\section*{Townsend current growth and the self-sustainment criterion}

\subsection*{Statement}

A plane gap of width $d$ has its cathode at $x=0$ and its anode at $x=d$. An external agent releases a constant electron current $i_0>0$ from the cathode. Each electron makes on average $\alpha$ ionizing collisions per unit length of its path to the anode, and each ion that reaches the cathode releases on average $\gamma$ electrons. With the feedback number
\begin{equation}
M=\gamma\left(e^{\alpha d}-1\right)
\label{M}
\end{equation}
the steady current through the gap is, for $M<1$,
\begin{equation}
i=\frac{i_0\,e^{\alpha d}}{1-\gamma\left(e^{\alpha d}-1\right)} .
\label{main}
\end{equation}
The discharge sustains itself without the external agent when $M=1$, that is, when
\begin{equation}
\alpha d=\ln\left(1+\frac{1}{\gamma}\right).
\label{crit}
\end{equation}
Breakdown here means that the current driven by a constant $i_0$ grows beyond every bound while $\alpha$ and $\gamma$ stay fixed. Its onset is condition (\ref{crit}).

\paragraph{Premises.}
\begin{itemize}
\item Each ionization yields one new electron and one singly charged positive ion. Attachment, recombination and sideways losses are absent.
\item The field is uniform and space charge does not change it. The coefficient $\alpha>0$ has the same value at every $x$ in the gap.
\item Ions striking the cathode are the one source of secondary electrons, with $\gamma>0$. The anode emits no ions.
\item All currents are mean values.
\end{itemize}

\paragraph{Sign convention.} Electrons drift towards the anode and ions towards the cathode. Both carry conventional current from anode to cathode, so the electron current $i_e$ and the ion current $i_+$ are counted as positive and add.

\subsection*{Problem 1: the avalanche}

Show that the steady electron current is
\begin{equation}
i_e(x)=i_e(0)\,e^{\alpha x},
\label{ava}
\end{equation}
and that each electron leaving the cathode leads to $e^{\alpha d}-1$ ions on average.

\paragraph{Solution.} In a slab between $x$ and $x+dx$, each passing electron produces $\alpha\,dx$ new electrons. In the steady state these leave the slab together with the electrons that entered it, so
\begin{equation}
\frac{di_e}{dx}=\alpha\, i_e .
\label{ode}
\end{equation}
With constant $\alpha$ the solution is (\ref{ava}). One electron from the cathode thus becomes $e^{\alpha x}$ electrons at $x$, and these produce $\alpha e^{\alpha x}dx$ ions in the slab. The whole gap yields
\begin{equation}
\int_0^d \alpha e^{\alpha x}\,dx=e^{\alpha d}-1
\label{ions}
\end{equation}
ions. This is the number of electrons arriving at the anode less the one that started, as charge conservation demands.

\subsection*{Problem 2: the ion current and the total current}

Show that
\begin{equation}
i_+(x)=i_e(0)\left(e^{\alpha d}-e^{\alpha x}\right),
\qquad
i=i_e(x)+i_+(x)=i_e(0)\,e^{\alpha d}.
\label{total}
\end{equation}

\paragraph{Solution.} Ions move towards smaller $x$. The ion current at $x$ therefore collects all ions made between $x$ and the anode, where it starts from $i_+(d)=0$:
\begin{equation}
i_+(x)=\int_x^d \alpha\, i_e(y)\,dy
=i_e(0)\int_x^d \alpha e^{\alpha y}\,dy
=i_e(0)\left(e^{\alpha d}-e^{\alpha x}\right).
\label{ip}
\end{equation}
Adding (\ref{ava}) cancels the terms in $x$, which gives the second part of (\ref{total}). The sum is the same in every cross-section and is the current in the external circuit. At the anode electrons carry all of it. At the cathode the ion part is
\begin{equation}
i_+(0)=i_e(0)\left(e^{\alpha d}-1\right).
\label{ipc}
\end{equation}

\subsection*{Problem 3: feedback at the cathode}

Derive the current (\ref{main}) and the criterion (\ref{crit}).

\paragraph{Solution.} The electron current leaving the cathode has an external part and a part released by ions. Ions and electrons carry charges of equal size, so the yield per ion is also the ratio of the currents:
\begin{equation}
i_e(0)=i_0+\gamma\, i_+(0).
\label{bc}
\end{equation}
Inserting (\ref{ipc}) and the definition (\ref{M}) gives
\begin{equation}
(1-M)\,i_e(0)=i_0 .
\label{closure}
\end{equation}
For $i_0>0$ a positive solution exists if and only if $M<1$. It is $i_e(0)=i_0/(1-M)$, and multiplication by $e^{\alpha d}$ according to (\ref{total}) yields (\ref{main}).

Now let $i_0=0$. Equation (\ref{closure}) then admits a nonzero current if and only if $M=1$. This means $e^{\alpha d}=1+1/\gamma$, and the logarithm is (\ref{crit}). In words, each electron that leaves the cathode makes $1/\gamma$ ions, and these release one successor.

\subsection*{Problem 4: the yield from a current reading}

Show that a steady reading of $i/i_0$ at known $\alpha d$ determines the yield through
\begin{equation}
\gamma=\frac{e^{-\alpha d}-i_0/i}{1-e^{-\alpha d}} .
\label{inv}
\end{equation}

\paragraph{Solution.} The reciprocal of (\ref{main}) is
\begin{equation}
\frac{i_0}{i}=e^{-\alpha d}-\gamma\left(1-e^{-\alpha d}\right),
\label{recip}
\end{equation}
which is linear in $\gamma$ and solves to (\ref{inv}). For $\gamma=0$ it reduces to $i=i_0e^{\alpha d}$, the current of the primary avalanches alone. A positive yield makes $i_0/i$ smaller than $e^{-\alpha d}$, and $i_0/i$ reaches zero at the threshold (\ref{crit}).

\subsection*{Problem 5: why the threshold is the onset of breakdown}

Let the source $i_0$ be switched on at $t=0$ and then kept constant. Take the electron transit time as zero and let all ions drift at the constant speed $w$. Show that the electron current $j(t)$ leaving the cathode tends to $i_0/(1-M)$ for $M<1$ and grows beyond every bound for $M\geq 1$. Show also that for $M>1$ the equation without source has a solution proportional to $e^{st}$ with one real rate $s>0$, fixed by
\begin{equation}
\gamma\,\alpha d\;\frac{e^{\alpha d-u}-1}{\alpha d-u}=1,
\qquad u=\frac{s d}{w}.
\label{rate}
\end{equation}

\paragraph{Solution.} An ion made at $x$ needs the time $x/w$ to reach the cathode. Sort the cathode electrons into generations: generation 0 is the source current, $j_0=i_0$ for $t\geq 0$, and generation $n$ is released by the ions that generation $n-1$ has made. Then
\begin{equation}
j_n(t)=\gamma\alpha\int_0^d e^{\alpha x}\,j_{n-1}\left(t-\frac{x}{w}\right)dx ,
\label{gen}
\end{equation}
with all currents zero for $t<0$.

By (\ref{ions}) the weight $\gamma\alpha e^{\alpha x}$ integrates to $M$. Induction on $n$ therefore gives two facts. First, $j_n(t)\leq i_0M^n$ at all times. Second, $j_n(t)=i_0M^n$ once $t\geq nd/w$, because by then every delayed argument in (\ref{gen}) lies in the range where generation $n-1$ has reached its final value.

Since no generation is negative, the sum $j=j_0+j_1+\dots$ obeys
\begin{equation}
j(t)\;\geq\; i_0\sum_{n=0}^{N}M^n
\qquad\mbox{for } t\geq \frac{Nd}{w}.
\label{lower}
\end{equation}
For $M\neq 1$ the finite sum equals $(1-M^{N+1})/(1-M)$, and for $M=1$ it equals $N+1$.

If $M<1$, the first fact bounds $j$ from above by $i_0/(1-M)$, and the lower bound (\ref{lower}) tends to the same value as $N$ grows. The current settles at the steady solution of Problem 3. If $M\geq 1$, the lower bound grows without limit, and so does $j$. The onset is $M=1$.

For the growth rate, sum (\ref{gen}) over all generations, drop the source and insert $j=Ce^{st}$, taken to hold at all earlier times as well:
\begin{equation}
1=\gamma\alpha\int_0^d e^{(\alpha-s/w)x}\,dx .
\label{modes}
\end{equation}
The integral gives (\ref{rate}), where the fraction takes its limit 1 at $u=\alpha d$. The right side of (\ref{modes}) falls strictly with $s$, equals $M$ at $s=0$ and tends to zero for large $s$. For $M>1$ it therefore passes through 1 at one real $s$, and this $s$ is positive.

\subsection*{Problem 6: the breakdown voltage}

Let the gas at fixed temperature and pressure $p$ follow the model law
\begin{equation}
\alpha=A\,p\,\exp\left(-\frac{Bp}{E}\right),\qquad E=\frac{V}{d},
\label{alpha}
\end{equation}
with positive constants $A$ and $B$. Show that a threshold voltage exists if and only if $Apd>\ln(1+1/\gamma)$, and that it is
\begin{equation}
V_b=\frac{B\,p\,d}{\ln\left[\dfrac{A\,p\,d}{\ln(1+1/\gamma)}\right]} .
\label{vb}
\end{equation}

\paragraph{Solution.} The law gives
\begin{equation}
\alpha d=A\,p\,d\,\exp\left(-\frac{Bpd}{V}\right).
\label{ad}
\end{equation}
As $V$ rises from zero without limit, $\alpha d$ rises strictly from zero towards $Apd$, which it does not reach. It passes the value $\ln(1+1/\gamma)$ once if that value lies below $Apd$, and otherwise not at all. Setting (\ref{ad}) equal to $\ln(1+1/\gamma)$ and taking the logarithm gives
\begin{equation}
\frac{Bpd}{V_b}=\ln\left[\frac{Apd}{\ln(1+1/\gamma)}\right],
\label{step}
\end{equation}
which is (\ref{vb}). Since $M$ rises with $\alpha d$, a voltage below $V_b$ means $M<1$ and a voltage above it means $M>1$. A larger $\gamma$ lowers $\ln(1+1/\gamma)$, raises the logarithm in (\ref{step}) and so lowers $V_b$.

\subsection*{Problem 7: hydrogen between silicon electrodes}

A deposition chamber holds hydrogen at 250 Pa between two plane silicon electrodes 2 cm apart. A constant voltage $V$ lies between the electrode surfaces. The gas is modelled by (\ref{alpha}) with the assumed constants $A=$ 4 m$^{-1}$\,Pa$^{-1}$ and $B=$ 100 V\,m$^{-1}$\,Pa$^{-1}$, and the ions by an assumed drift speed $w=$ 10000 m/s. The silicon surface enters through its yield, for which the values 0.02, 0.05 and 0.1 are assumed in turn.

\begin{enumerate}
\item Find the breakdown voltage for each yield.
\item For $\gamma=$ 0.05, find the current gain $i/i_0$ at 240 V.
\item For the same yield, find the growth rate at 280 V.
\item Suppose that a steady reading at 240 V gives $i/i_0=$ 40. Find the yield and the breakdown voltage that follow from it.
\end{enumerate}

\paragraph{Solution.} \textbf{Part 1.} The model gap has $Apd=$ 20 and $Bpd=$ 500 V. Equation (\ref{vb}) gives

\begin{center}
\begin{tabular}{ccc}
\hline
$\gamma$ & $\ln(1+1/\gamma)$ & $V_b$ (V) \\
\hline
0.02 & 3.93 & 307 \\
0.05 & 3.04 & 266 \\
0.1 & 2.40 & 236 \\
\hline
\end{tabular}
\end{center}

All entries in the middle column lie below $Apd$, so each threshold exists. The surface decides the outcome at a given voltage: 240 V exceeds the threshold for the largest of the three yields but not for the other two, and 280 V stays below the threshold for the smallest.

The three assumed yields are compared in the figure by their feedback number $M$ as a function of the voltage, with the pressure held at 250 Pa, the gap width at 2 cm, and $A$ and $B$ as above. Each curve crosses $M=1$ at its own $V_b$, and the larger the yield, the lower the voltage of the crossing. At 240 V only the curve for $\gamma=$ 0.1 lies above $M=1$, while at 280 V only the one for $\gamma=$ 0.02 is still below it.

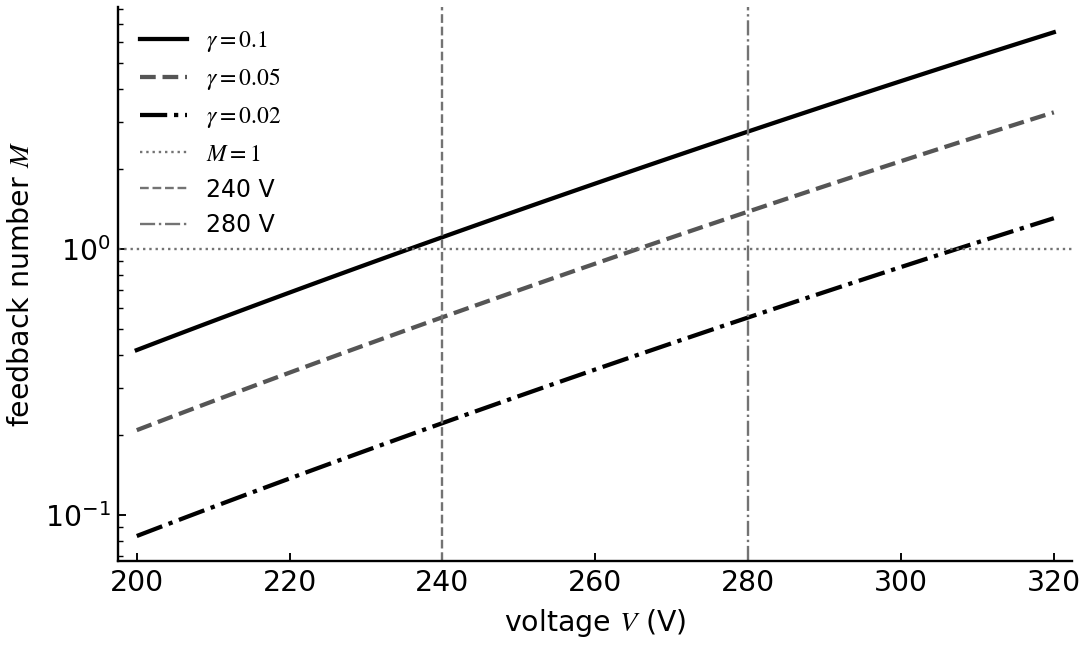

\textbf{Part 2.} At 240 V, equation (\ref{ad}) gives $\alpha d=$ 2.49. One cathode electron becomes $e^{\alpha d}=$ 12.1 electrons at the anode, and the feedback number is $M=$ 0.553. This is below 1, so a steady current exists. Equation (\ref{main}) gives
\begin{equation}
\frac{i}{i_0}=\frac{e^{\alpha d}}{1-M}= 27.0 .
\label{gain}
\end{equation}
The ions thus multiply the current of the primary avalanches by $1/(1-M)=$ 2.24.

\textbf{Part 3.} At 280 V the same steps give $\alpha d=$ 3.35 and $M=$ 1.38. This exceeds 1, so the gap breaks down. The root of (\ref{rate}) is $u=$ 0.444, and the growth rate is $s=uw/d=$ 222 ms$^{-1}$. During one ion transit across the full gap, the growing solution increases by the factor $e^{u}=$ 1.56.

\textbf{Part 4.} With $\alpha d=$ 2.49 and the reading $i/i_0=$ 40, equation (\ref{inv}) yields $\gamma=$ 0.0631. Inserting this yield in (\ref{vb}) gives $V_b=$ 255 V. This lies above the 240 V of the reading, as a steady current requires. Within the model, a reading taken below threshold therefore fixes the breakdown voltage of the gap.